# Substrate stress under a periodic array of strained stripes

## Geometry, conventions and premises

The substrate fills the half-space $z \ge 0$, with $z$ pointing down from its surface. Stripes of thickness $h$ and half-width $a$ lie on that surface and run infinitely far along $y$. They are centred at $x = np$, where $n$ is any integer and the period obeys $p > 2a$. We write $k = 2\pi/p$, so that $0 < ka < \pi$. Tensile stress and strain are positive. The stress component $\sigma_{ij}$ is the force per area along $i$ on a face whose outward normal points along $+j$.

All results below rest on four premises.

1. **Stripes.** They consist of a linearly elastic cubic crystal with a (001) surface, with $x$ along [100] and $y$ along [010]. They are coherent with the substrate.
2. **Substrate.** It is homogeneous, isotropic and linearly elastic, with Young's modulus $E$ and Poisson's ratio $\nu$. It is free of stress without the stripes, carries no body forces and deforms in plane strain, $\varepsilon_{yy} = 0$. Its stress vanishes at great depth.
3. **Membrane.** Each stripe is thin, $h \ll a$, and is treated as a membrane. It passes a tangential load to the substrate, but no normal load and no bending moment.
4. **Edge-force model.** Each stripe keeps the stress $s$ of an unpatterned film right up to its edges.

## Problem 1. The stress of the unpatterned film

A film with unstrained lattice constant $d_f$ is coherent with a substrate of lattice constant $d_s$, so that its in-plane strains both equal the misfit $\varepsilon_m = (d_s - d_f)/d_f$. Find its stress $s$. Find also the change in $\sigma_{xx}$ when $\varepsilon_{xx}$ changes by $\delta\varepsilon$ at fixed $\varepsilon_{yy}$.

**Solution.** Hooke's law in the cube axes reads

$$\sigma_{xx} = C_{11}\varepsilon_{xx} + C_{12}(\varepsilon_{yy} + \varepsilon_{zz}),$$

with the same form for the other two normal stresses. The top face is free, so $\sigma_{zz} = 0$ and

$$\varepsilon_{zz} = -\frac{C_{12}}{C_{11}}(\varepsilon_{xx} + \varepsilon_{yy}).$$

Eliminating $\varepsilon_{zz}$ gives

$$\sigma_{xx} = \left(C_{11} - \frac{C_{12}^2}{C_{11}}\right)\varepsilon_{xx} + \left(C_{12} - \frac{C_{12}^2}{C_{11}}\right)\varepsilon_{yy}.$$

With both in-plane strains equal to $\varepsilon_m$,

$$s = M\varepsilon_m, \qquad M = C_{11} + C_{12} - \frac{2C_{12}^2}{C_{11}}. \tag{1}$$

A film on a substrate with the larger lattice constant has $\varepsilon_m > 0$ and is in tension. A change of $\varepsilon_{xx}$ alone gives

$$\delta\sigma_{xx} = M'\,\delta\varepsilon, \qquad M' = C_{11} - \frac{C_{12}^2}{C_{11}}. \tag{2}$$

## Problem 2. The load that a stripe puts on the substrate

Let $N(x)$ be the stress $\sigma_{xx}$ in the stripe, integrated over its thickness. Let $q(x)$ be the force per area along $+x$ that the stripe exerts on the substrate. Relate $q$ to $N$ and find it for the stripe centred at $x = 0$.

**Solution.** Take a slice of the stripe between $x$ and $x + dx$, of unit length along $y$. The material on its right pulls with $N(x + dx)$, and the material on its left pulls with $-N(x)$. By action and reaction the substrate acts on it with $-q\,dx$. The three forces add to zero, so

$$q = \frac{dN}{dx}.$$

By premise 4, $N = sh$ for $|x| < a$, and $N = 0$ outside the stripe. The derivative of this step profile is

$$q(x) = sh\,[\delta(x + a) - \delta(x - a)]. \tag{3}$$

The load is a pair of line forces: $+sh$ per length at the left edge and $-sh$ per length at the right edge. For a tensile stripe both point toward the centre of the stripe. Their sum is zero.

## Problem 3. One tangential line force

A force $F$ per length acts along $+x$ on the line $x = z = 0$. Show that the Airy stress function

$$\phi = \frac{F}{\pi}\, z \arctan\frac{x}{z}$$

solves this problem, and find the stress along the surface.

**Solution.** The stresses are defined by $\sigma_{xx} = \partial_z^2\phi$, $\sigma_{zz} = \partial_x^2\phi$ and $\sigma_{xz} = -\partial_x\partial_z\phi$, which satisfy the equilibrium equations identically. With $r^2 = x^2 + z^2$, the first derivatives are

$$\partial_x\phi = \frac{F}{\pi}\frac{z^2}{r^2}, \qquad \partial_z\phi = \frac{F}{\pi}\left(\arctan\frac{x}{z} - \frac{xz}{r^2}\right).$$

Differentiating again gives

$$\sigma_{xx} = -\frac{2F}{\pi}\frac{x^3}{r^4}, \qquad \sigma_{zz} = -\frac{2F}{\pi}\frac{xz^2}{r^4}, \qquad \sigma_{xz} = -\frac{2F}{\pi}\frac{x^2 z}{r^4}. \tag{4}$$

These stresses vanish at great depth. Compatibility and the surface conditions remain to be checked.

*Compatibility.* In plane strain without body forces, the sum $\sigma_{xx} + \sigma_{zz}$ in an isotropic solid must be harmonic. Here it equals $-(2F/\pi)\,u$, where

$$u(x,z) = \frac{x}{r^2} = \operatorname{Re}\frac{1}{x + iz}.$$

This is the real part of an analytic function, so it is harmonic for $z > 0$.

*Tangential load.* The outward normal of the surface points along $-z$, so the condition is $\sigma_{xz}(x,0) = -F\delta(x)$. By (4), $\sigma_{xz}$ has one sign and tends to zero as $z \to 0$ at any $x \ne 0$. The substitution $x = z\tan\theta$ gives

$$\int_{-\infty}^{\infty}\frac{x^2\,dx}{(x^2 + z^2)^2} = \frac{\pi}{2z}, \qquad \text{hence} \qquad \int_{-\infty}^{\infty}\sigma_{xz}\,dx = -F$$

at every depth. The shear stress therefore tends to $-F\delta(x)$.

*Normal load.* The stress $\sigma_{zz}$ also tends to zero at any $x \ne 0$. It is odd in $x$ and carries no net force. Its moment is $\int x\,\sigma_{zz}\,dx = -Fz$, which vanishes at the surface.

Setting $z = 0$ in (4) gives the surface stress

$$\sigma_{xx}(x,0) = -\frac{2F}{\pi x}, \qquad x \ne 0. \tag{5}$$

The surface is compressed ahead of the force and stretched behind it. Neither $E$ nor $\nu$ enters (4) or (5).

## Problem 4. One stripe

Find the surface stress $\sigma_1(x)$ of the substrate for a single stripe centred at $x = 0$.

**Solution.** The equations are linear, so the fields of the two forces in (3) add. We use (5) with $F = sh$ at distance $x + a$ and with $F = -sh$ at distance $x - a$:

$$\sigma_1(x) = -\frac{2sh}{\pi}\left[\frac{1}{a + x} + \frac{1}{a - x}\right] = -\frac{4sh}{\pi}\,\frac{a}{a^2 - x^2}. \tag{6}$$

For $s > 0$ the substrate is compressed under the stripe and stretched on both sides of it. Under the centre,

$$\sigma_1(0) = -\frac{4sh}{\pi a}. \tag{7}$$

Far from the stripe the $1/x$ terms of the two opposite forces cancel, and $\sigma_1$ falls off as $4sha/(\pi x^2)$.

## Problem 5. The periodic array

Sum the fields of all stripes to find the surface stress $\sigma(x)$ of the substrate in closed form.

**Solution.** The stripe centred at $np$ contributes $\sigma_1(x - np)$, so

$$\sigma(x) = -\frac{2sh}{\pi}\sum_{n=-\infty}^{\infty}\left[\frac{1}{a + x - np} + \frac{1}{a - x + np}\right].$$

By (6) the bracket falls off as $1/n^2$, and the series converges absolutely at any $x$ that is not an edge. We may therefore evaluate it as the limit of sums from $-J$ to $J$. In such symmetric sums each of the two fractions converges separately, by the partial-fraction expansion of the cotangent,

$$\lim_{J\to\infty}\sum_{n=-J}^{J}\frac{1}{w + np} = \frac{\pi}{p}\cot\frac{\pi w}{p}. \tag{8}$$

This expansion holds for any complex $w$ that is not an integer multiple of $p$. We apply it with $w = a - x$ and, after replacing $n$ by $-n$, with $w = a + x$. The result is

$$\boxed{\;\sigma(x) = -\frac{2sh}{p}\left[\cot\frac{\pi(a - x)}{p} + \cot\frac{\pi(a + x)}{p}\right]\;} \tag{9}$$

It is even in $x$ and has period $p$. The identities

$$\cot A + \cot B = \frac{\sin(A + B)}{\sin A\,\sin B}, \qquad 2\sin A\,\sin B = \cos(A - B) - \cos(A + B)$$

turn it into a single fraction:

$$\sigma(x) = -\sigma_0\,\frac{\sin ka}{\cos kx - \cos ka}, \qquad \sigma_0 = \frac{4sh}{p}. \tag{10}$$

The stripe stress, the thickness and the period set the scale $\sigma_0$. The ratio $a/p$ sets the shape of the profile.

## Problem 6. Signs, special points and limits

Take $s > 0$. Find where the surface is compressed and where it is stretched. Evaluate the stress under the centre of a stripe and midway between two stripes. Then examine widely spaced stripes, narrow gaps and the approach to an edge.

**Solution.** Since $0 < ka < \pi$, the factor $\sin ka$ in (10) is positive. Under a stripe $\cos kx > \cos ka$, so the surface is compressed. In a gap $\cos kx < \cos ka$, so it is stretched. The denominator reaches its greatest magnitude within a stripe at $x = 0$ and within a gap at $x = p/2$. These two points therefore carry the weakest compression and the weakest tension.

At $x = 0$ the two cotangents in (9) are equal, and

$$\sigma_c = \sigma(0) = -\frac{4sh}{p}\cot\frac{\pi a}{p}. \tag{11}$$

At $x = p/2$ we use $\cot(\theta \pm \pi/2) = -\tan\theta$ with $\theta = \pi a/p$, which gives

$$\boxed{\;\sigma_m = \sigma(p/2) = \frac{4sh}{p}\tan\frac{\pi a}{p}\;} \tag{12}$$

It follows that

$$\sigma_c\,\sigma_m = -\sigma_0^2, \qquad \frac{\sigma_m}{|\sigma_c|} = \tan^2\frac{\pi a}{p}. \tag{13}$$

At fixed $sh$ and $p$, a change of width that lowers one magnitude raises the other by the same factor. The two magnitudes both equal $\sigma_0$ when stripes and gaps are equally wide, $a = p/4$.

*Widely spaced stripes.* As $p \to \infty$ at fixed $a$ and $x$, each cotangent approaches the reciprocal of its argument, and (9) returns to (6). At finite period, (7) and (11) give

$$\frac{\sigma_c}{\sigma_1(0)} = \frac{\pi a}{p}\cot\frac{\pi a}{p} < 1, \tag{14}$$

because $\tan\theta > \theta$ for $0 < \theta < \pi/2$. The neighbours weaken the compression, since by (6) each of them stretches the surface outside itself.

*Narrow gaps.* Let $b = p/2 - a$ be the half-width of a gap. Then $\sigma_m = \sigma_0\cot(\pi b/p)$, which approaches $4sh/(\pi b)$ for $b \ll p$. This is (7) with the opposite sign and with $b$ in place of $a$: the two forces that bound a gap point away from its centre.

*Edges.* As $x \to a$, the first cotangent in (9) diverges, and $(a - x)\,\sigma(x) \to -2sh/\pi$. The strength of this pole depends on neither the width nor the period. It is the pole (5) of the concentrated force, so (9) applies at points off the edges.

## Problem 7. The stress below the surface

Find $\sigma_{xx}(x,z)$ for the array. Determine how it decays with depth and where it changes sign below the points $x = 0$ and $x = p/2$.

**Solution.** Since $\partial_z u = -2xz/r^4$, the first stress in (4) can be written as

$$\sigma_{xx} = -\frac{F}{\pi}\left(2u + z\,\partial_z u\right).$$

It is thus enough to sum $u$ over the edges. We take the real part of (8) with $w = x + iz$:

$$\sum_n u(x - np, z) = \frac{\pi}{p}\operatorname{Re}\cot\frac{\pi(x + iz)}{p} = \frac{\pi}{p}\,\frac{\sin kx}{\cosh kz - \cos kx}.$$

Adding the left edges with force $+sh$ and the right edges with force $-sh$ gives

$$\sigma_{xx}(x,z) = -\frac{sh}{\pi}\left(2U + z\,\partial_z U\right), \tag{15}$$

$$U = \frac{\pi}{p}\left[\frac{\sin k(x + a)}{\cosh kz - \cos k(x + a)} - \frac{\sin k(x - a)}{\cosh kz - \cos k(x - a)}\right].$$

*Decay.* Put $t = kz$. For $t > 0$, the imaginary part of the geometric series in $e^{-t + i\theta}$ gives

$$\frac{\sin\theta}{\cosh t - \cos\theta} = 2\sum_{m=1}^{\infty} e^{-mt}\sin m\theta.$$

Hence $U = (4\pi/p)\sum_m e^{-mt}\sin mka\,\cos mkx$, and (15) becomes

$$\sigma_{xx}(x,z) = -\sigma_0\sum_{m=1}^{\infty}(2 - mt)\,e^{-mt}\sin mka\,\cos mkx. \tag{16}$$

The series has no term independent of $x$, so $\sigma_{xx}$ averages to zero over a period at every depth $z > 0$. The term $m = 1$ decays most slowly, as $(2 - kz)e^{-kz}$. The decay length of its exponential is $1/k = p/2\pi$, whatever the width of the stripes.

*Change of sign.* At $x = 0$ and $x = p/2$ the two terms of $U$ contribute equally. With $D_\pm = \cosh t \pm \cos ka$, equation (15) gives

$$\sigma_{xx}(0,z) = -\frac{\sigma_0\sin ka}{2}\,\frac{2D_- - t\sinh t}{D_-^2}, \qquad \sigma_{xx}(p/2,z) = \frac{\sigma_0\sin ka}{2}\,\frac{2D_+ - t\sinh t}{D_+^2}. \tag{17}$$

At $t = 0$ these reduce to (11) and (12). They vanish where

$$t\sinh t = 2(\cosh t \mp \cos ka), \tag{18}$$

with the upper sign below a stripe centre and the lower sign below a gap centre. The left side minus the right side is negative at $t = 0$. Its derivative, $t\cosh t - \sinh t$, is positive for $t > 0$ and grows without bound. Each stress therefore changes sign once.

## Problem 8. Surface strain and the consistency of the edge-force model

Find the surface strain of the substrate. A coherent stripe shares this strain, so use it to recompute the stress in the stripe and compare the result with premise 4.

**Solution.** Off the edges the surface has $\sigma_{zz} = 0$. Plane strain then requires $\sigma_{yy} = \nu\sigma$, and Hooke's law gives

$$\varepsilon_{xx}(x,0) = \frac{\sigma - \nu\sigma_{yy}}{E} = \frac{\sigma(x)}{E'}, \qquad E' = \frac{E}{1 - \nu^2}. \tag{19}$$

By (2), this added strain changes the stress in the stripe from $s$ to $s + M'\sigma(x)/E'$. We write the recomputed stress as $s\,[1 - \eta(x)]$. With (10),

$$\eta(x) = \frac{4h}{p}\,\frac{M'}{E'}\,\frac{\sin ka}{\cos kx - \cos ka}, \qquad |x| < a. \tag{20}$$

Premise 4 sets $\eta$ to zero, so $\eta$ measures the local inconsistency of the model after one pass of this feedback. It is positive and independent of the misfit. Its smallest value is

$$\eta(0) = \frac{4h}{p}\,\frac{M'}{E'}\cot\frac{\pi a}{p},$$

and it grows without bound toward the edges. For a tolerance $\eta_* > \eta(0)$, solving (20) shows that $\eta \le \eta_*$ in the range $|x| \le x_*$, where

$$\cos kx_* = \cos ka + \frac{4h}{p}\,\frac{M'}{E'}\,\frac{\sin ka}{\eta_*}. \tag{21}$$

## Problem 9. Tensile Si lines on relaxed SiGe

Silicon lines of thickness 12 nm and width 400 nm lie with a period of 600 nm on relaxed (001) Si$_{0.7}$Ge$_{0.3}$. For Si use the compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018). Represent the alloy by a model half-space that obeys premise 2, with an assumed misfit $\varepsilon_m$ = 1.2 %, an assumed modulus $E$ = 150 GPa and an assumed ratio $\nu$ = 0.25. The results rest on these assumed parameters and are those of the model.

(a) Find the edge force and the stress scale $\sigma_0$.

(b) Find the surface stress and strain under the centre of a line and midway between lines.

(c) Find the stress below these two points.

(d) Find the part of a line in which $\eta$ stays within a tolerance of 20 %.

(e) Find how the surface stresses change with the line width.

**Solution.**

**(a)** Equation (1) gives $M$ = 180 GPa and a tensile stress $s$ = 2.16 GPa. Each edge pulls the substrate toward the centre of its line with $sh$ = 26.0 N/m. The stress scale is $\sigma_0 = 4sh/p$ = 173 MPa.

**(b)** The half-width is $a$ = 200 nm, so $\pi a/p = \pi/3$. Equations (11) and (12) give

- under the centre of a line, $\sigma_c = -\sigma_0/\sqrt{3}$ = −99.9 MPa;
- midway between lines, $\sigma_m = \sqrt{3}\,\sigma_0$ = 300 MPa.

The tension at the middle of the gap is three times the compression under the centre, in agreement with (13). Both stresses are proportional to the assumed misfit and independent of $E$ and $\nu$.

A single line would give −165 MPa under its centre by (7), so the neighbours reduce the compression to 60.5 % of that value. At the middle of a gap, the two adjacent lines supply 264 MPa by (6), or 88.2 % of the total. The more distant lines supply the rest.

With $E'$ = 160 GPa, equation (19) gives surface strains of −0.0624 % under the centre of a line and 0.187 % midway between lines.

**(c)** The decay length is $p/2\pi$ = 95.5 nm. Equation (17) gives the following values.

| Depth $z$ (nm) | $\sigma_{xx}$ below line centre (MPa) | $\sigma_{xx}$ below gap centre (MPa) |
|---|---|---|
| 0 | −99.9 | 300 |
| 50 | −83.4 | 182 |
| 100 | −49.1 | 55.2 |
| 300 | 6.20 | −8.58 |
| 600 | 1.19 | −1.20 |

By (18), the compression below a line centre turns into tension at a depth of 215 nm. The tension below a gap centre turns into compression at 169 nm.

The plot below shows $\sigma_{xx}$ from (15) at four depths over one period, from one line centre to the next, for $2a$ = 400 nm and $p$ = 600 nm, with the surface values $\sigma_c$ and $\sigma_m$ marked. Near the surface the substrate is compressed under the lines and stretched under the gap, which lies between the two marked edges. The profile smooths and weakens with depth, and at 300 nm only a small variation of reversed sign remains.

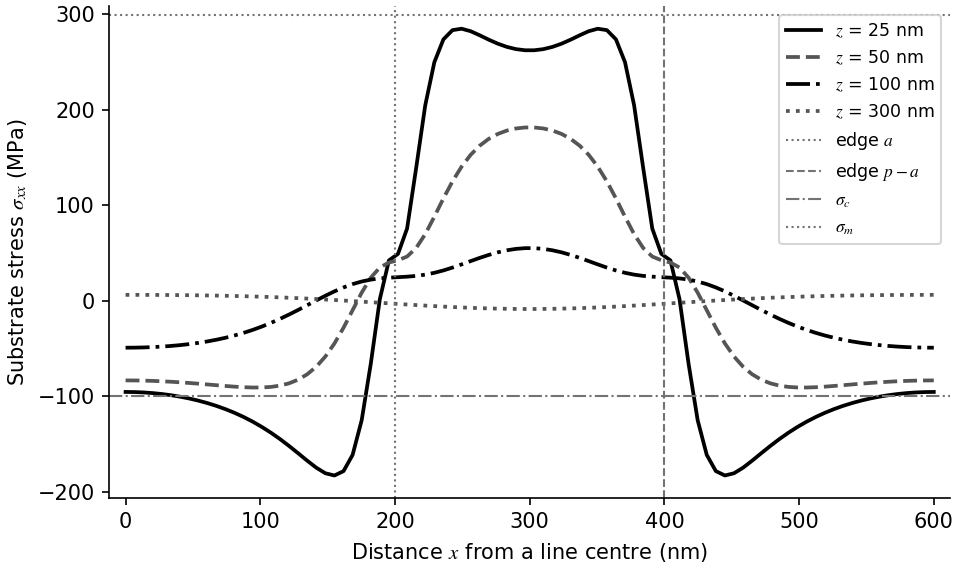

**(d)** Equation (2) gives $M'$ = 141 GPa, so $\eta(0)$ = 4.07 % by (20). Equation (21) gives $x_*$ = 169 nm. The recomputed stress in the line thus lies within 20 % of $s$ over the central 84.4 % of the width. It leaves that tolerance within 31.3 nm of each edge.

**(e)** At the same thickness and period, equations (11), (12) and (20) give:

| Width $2a$ (nm) | $\sigma_c$ (MPa) | $\sigma_m$ (MPa) | $\eta(0)$ (%) |
|---|---|---|---|
| 100 | −646 | 46.4 | 26.3 |
| 200 | −300 | 99.9 | 12.2 |
| 300 | −173 | 173 | 7.05 |
| 400 | −99.9 | 300 | 4.07 |
| 500 | −46.4 | 646 | 1.89 |

Widening the lines weakens the compression under their centres, lowers $\eta(0)$ in the same proportion and strengthens the tension midway between them. By (13), the geometric mean of $|\sigma_c|$ and $\sigma_m$ stays at 173 MPa for every width.